# Germanium preheat: how the active-to-passive boundary responds

## Question

A germanium wafer is preheated at 550 °C in an epitaxy chamber that contains residual O$_2$ at a pressure of 0.02 Pa. Gas and wafer have the same temperature, and the flow is molecular. In active oxidation the oxygen leaves as GeO vapour and the surface stays bare. In passive oxidation a GeO$_2$ layer grows.

The model system has these assumed parameters:

- equilibrium GeO pressure over Ge and GeO$_2$ at 550 °C: $p_{\rm eq}$ = 0.01 Pa
- reaction probability of an arriving O$_2$ molecule: $s$ = 0.2
- enthalpy of forming GeO vapour from Ge and GeO$_2$, per mole of GeO: $\Delta H$ = 230 kJ/mol

The atomic masses are 72.63 amu for Ge and 15.999 amu for O.

Find the critical oxygen pressure $p^*$. Then predict how each of the following changes acts, first by reasoning and then by calculation. Each change starts from the original state, and parameters not named keep their values.

- **(a)** Wafer and gas are made hotter by 20 K.
- **(b)** The reaction probability falls to an assumed 0.08.
- **(c)** The oxygen arrives at 300 K, while the wafer stays at 550 °C.
- **(d)** The walls send an assumed fraction $r$ = 0.25 of the emitted GeO back to the wafer.
- **(e)** All oxygen, in the gas and in the oxide, is $^{18}$O, with atomic mass 17.999 amu.
- **(f)** The oxygen pressure is doubled. By how much does the boundary temperature move?

## Solution: the boundary

**Arrival of oxygen.** Let the O$_2$ gas have number density $n$, temperature $T_g$ and pressure $p=nkT_g$. For a Maxwell distribution, the flux onto the wafer is

$$J_{\rm O_2}=n\int_0^\infty v\,\sqrt{\frac{m_{\rm O_2}}{2\pi kT_g}}\;e^{-m_{\rm O_2}v^2/2kT_g}\,dv=\frac{p}{\sqrt{2\pi m_{\rm O_2}kT_g}} .$$

**Largest departure of GeO.** Consider Ge and GeO$_2$ in contact, in equilibrium with GeO vapour at the wafer temperature $T_s$. With unit evaporation and condensation coefficients, every arriving GeO molecule condenses, and equilibrium requires an equal emission. The emission is taken as a property of the surface, so it persists when the vapour is removed:

$$J_{\max}=\frac{p_{\rm eq}(T_s)}{\sqrt{2\pi m_{\rm GeO}kT_s}} .$$

For the original state this is 9.75 × 10¹⁵ cm$^{-2}$ s$^{-1}$. In the original state no emitted GeO returns.

**Oxygen balance.** The reaction $2\,{\rm Ge}+{\rm O_2}\to2\,{\rm GeO}$ shows that one reacted O$_2$ molecule supplies the oxygen for two GeO molecules. Where Ge and GeO$_2$ coexist, the number $N$ of oxygen atoms held in the oxide per unit area therefore obeys

$$\frac{dN}{dt}=2sJ_{\rm O_2}-J_{\max}.$$

A negative right-hand side removes the oxide, and a positive one makes it grow. The boundary lies at $2sJ_{\rm O_2}=J_{\max}$, which gives

$$p^*=\frac{p_{\rm eq}(T_s)}{2s}\sqrt{\frac{m_{\rm O_2}}{m_{\rm GeO}}\,\frac{T_g}{T_s}} .$$

For $T_g=T_s$ this becomes

$$\boxed{\,p^*=\frac{p_{\rm eq}}{2s}\sqrt{\frac{m_{\rm O_2}}{m_{\rm GeO}}}\,}$$

The original state has $p^*$ = 0.0150 Pa. The chamber pressure of 0.02 Pa lies above it, so the oxidation is passive.

**Check of molecular flow.** Let the distance from wafer to wall be an assumed 5 cm and the collision distance between the centres of GeO and O$_2$ an assumed $d$ = 0.4 nm. For $T_g\le T_s$, the mean relative speed of the two species is at most $\sqrt{1+m_{\rm GeO}/m_{\rm O_2}}$ times the mean GeO speed. The mean free path of GeO through O$_2$ is then at least

$$\lambda_{\min}=\frac{1}{n\pi d^2\sqrt{1+m_{\rm GeO}/m_{\rm O_2}}} .$$

Taking the doubled chamber pressure together with the lowest gas temperature, 300 K, gives a density at least as high as in any of the cases. Even then $\lambda_{\min}$ = 10.6 cm, which exceeds the distance to the wall.

## Solution: the changes

### (a) Hotter wafer and gas

**Reasoning.** Heating raises the equilibrium GeO pressure, so the surface can dispose of more oxygen and $p^*$ rises. The temperature ratio under the root stays at one. For a constant enthalpy and an ideal vapour, the van 't Hoff equation reads

$$\frac{d\ln p_{\rm eq}}{dT}=\frac{\Delta H}{RT^2}.$$

The relative sensitivity $d\ln p^*/d\ln T=\Delta H/RT$ is 33.6 at the starting temperature $T_0$ = (550 + 273.15) K = 823.15 K. Holding $d\ln p^*/dT$ fixed at its starting value $\Delta H/RT_0^2$ over the step $\Delta T$ predicts a factor $\exp(\Delta H\,\Delta T/RT_0^2)$ = 2.26.

**Calculation.** Integration from $T_0$ to $T_1=T_0+\Delta T$ gives

$$\frac{p_a^*}{p^*}=\exp\!\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=\exp\!\left[\frac{\Delta H\,\Delta T}{RT_0T_1}\right].$$

The factor is 2.22, and $p_a^*$ = 0.0333 Pa. The estimate is larger because it has $T_0^2$ in place of $T_0T_1$. The new boundary lies above the chamber pressure, so preheating at 570 °C turns passive oxidation into active oxidation.

### (b) Lower reaction probability

**Reasoning.** Fewer of the arriving molecules deliver their oxygen, while the capacity to emit GeO is unchanged. More O$_2$ must arrive to reach the boundary, so $p^*$ rises in inverse proportion to $s$.

**Calculation.**

$$\frac{p_b^*}{p^*}=\frac{s}{s_b}$$

With $s_b$ = 0.08 the factor is 2.50, and $p_b^*$ = 0.0376 Pa. The chamber pressure now lies below the boundary, and the oxidation is active.

### (c) Cold oxygen on a hot wafer

**Reasoning.** At fixed pressure, cooling the gas raises its density as $1/T_g$ and lowers its molecular speed as $\sqrt{T_g}$. The arrival flux therefore grows as $1/\sqrt{T_g}$. The wafer temperature fixes the GeO emission, which does not change. The balance is reached at a lower pressure, so $p^*$ falls.

**Calculation.**

$$\frac{p_c^*}{p^*}=\sqrt{\frac{T_g}{T_s}}$$

With $T_g$ = 300 K and $T_s=T_0$ the factor is 0.604, and $p_c^*$ = 0.00907 Pa. The oxidation stays passive, and the chamber pressure is now 2.21 times the critical one, against 1.33 times before.

### (d) GeO returned by the walls

**Reasoning.** Returned GeO condenses on the wafer and brings its oxygen back. The net removal of oxygen is smaller than the emission, so less O$_2$ suffices to keep the oxide, and $p^*$ falls.

**Calculation.** At the boundary the wafer emits $J_{\max}$ and receives $rJ_{\max}$. The balance is

$$2sJ_{\rm O_2}+rJ_{\max}=J_{\max},$$

and therefore

$$\frac{p_d^*}{p^*}=1-r .$$

The factor is 0.750, and $p_d^*$ = 0.0113 Pa. The oxidation stays passive.

### (e) Heavy oxygen

**Reasoning.** Heavier O$_2$ arrives more slowly, which raises $p^*$. Heavier GeO leaves more slowly, which lowers it. The relative mass increase is 12.5 % for O$_2$ and 2.26 % for GeO, because the germanium atom keeps its mass. The first effect wins. To first order the square root halves the difference of the two increases, which predicts a rise of 5.12 %.

**Calculation.** With $p_{\rm eq}$ and $s$ held fixed, and primes marking the heavy molecules,

$$\frac{p_e^*}{p^*}=\sqrt{\frac{m'_{\rm O_2}}{m_{\rm O_2}}\,\frac{m_{\rm GeO}}{m'_{\rm GeO}}} .$$

The rise is 4.89 %, and $p_e^*$ = 0.0158 Pa. The oxidation stays passive.

### (f) Doubled oxygen pressure

**Reasoning.** The critical pressure at a given temperature does not depend on the pressure in the chamber. What moves is the temperature $T_b$ at which the critical pressure equals the chamber pressure. Twice the oxygen pressure needs twice the equilibrium GeO pressure, so $T_b$ rises. Let $T_{b1}$ be the boundary temperature before the doubling. Holding the slope $d\ln p^*/dT$ fixed at its value $\Delta H/RT_{b1}^2$ predicts a shift of $RT_{b1}^2\ln2/\Delta H$.

**Calculation.** Gas and wafer share one temperature. Setting $p^*(T_b)=p$ and writing $p_0^*$ for the critical pressure at $T_0$ gives

$$\frac1{T_b}=\frac1{T_0}-\frac{R}{\Delta H}\ln\frac{p}{p_0^*}.$$

At 0.02 Pa the boundary lies at 557.1 °C, and at twice that pressure it lies at 574.7 °C. Subtracting the two reciprocal temperatures yields

$$T_{b2}-T_{b1}=\frac{R\,T_{b1}T_{b2}}{\Delta H}\ln2 .$$

The shift is 17.6 K. The estimate from the slope is 17.3 K, which is smaller because it has $T_{b1}^2$ in place of $T_{b1}T_{b2}$.

The condition $p^*(T_b)=p$ is shown as the crossing of the critical pressure with each of the two chamber pressures, for $s$ = 0.2 and $\Delta H$ = 230 kJ/mol, with gas and wafer at one temperature. The crossing moves from 557.1 °C to 574.7 °C when the pressure is doubled. Oxidation is passive above the curve and active below it.

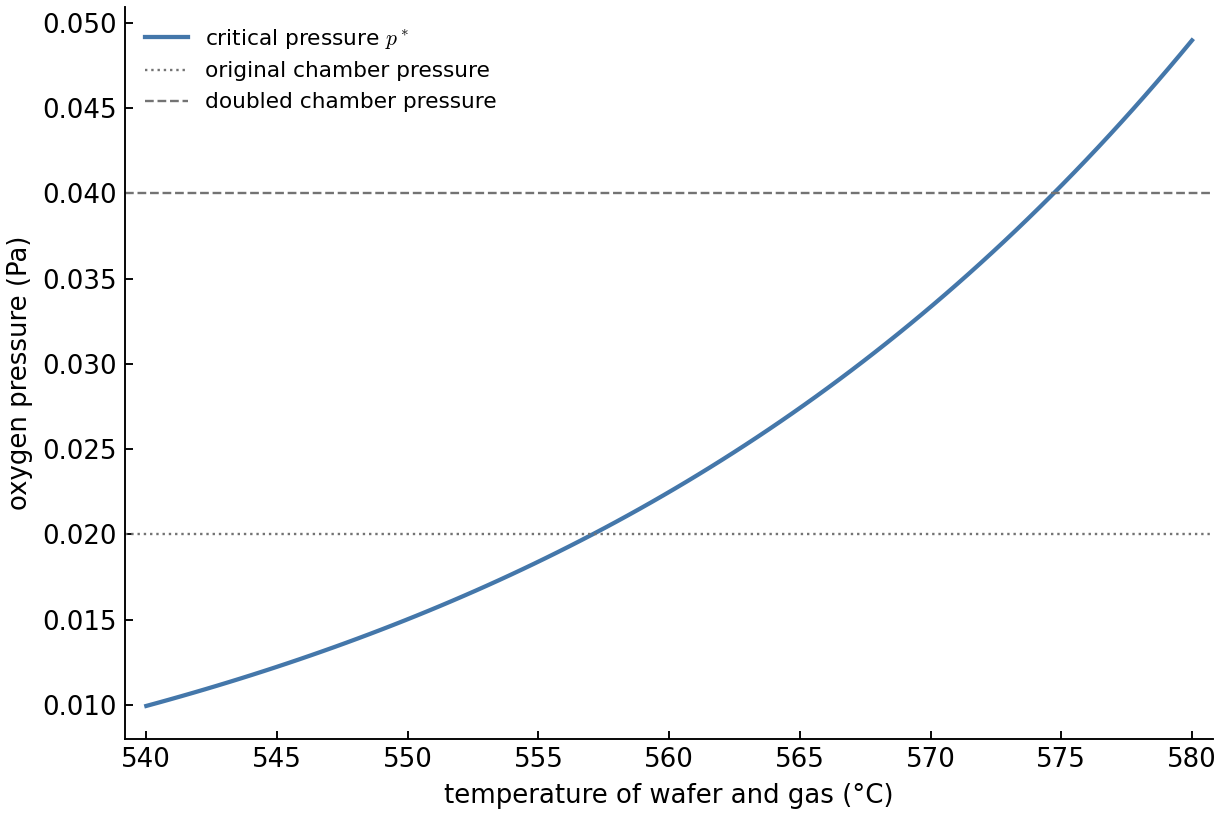

## Result

The last column states the regime at the original chamber pressure of 0.02 Pa.

| State | Factor on $p^*$ | Critical pressure (Pa) | Regime |
|---|---:|---:|---|
| original | 1 | 0.0150 | passive |
| (a) hotter wafer and gas | 2.22 | 0.0333 | active |
| (b) lower reaction probability | 2.50 | 0.0376 | active |
| (c) cold oxygen | 0.604 | 0.00907 | passive |
| (d) returned GeO | 0.750 | 0.0113 | passive |
| (e) heavy oxygen | 1.05 | 0.0158 | passive |

For (f), doubling the oxygen pressure raises the boundary temperature by 17.6 K. These values belong to the model with its assumed parameters.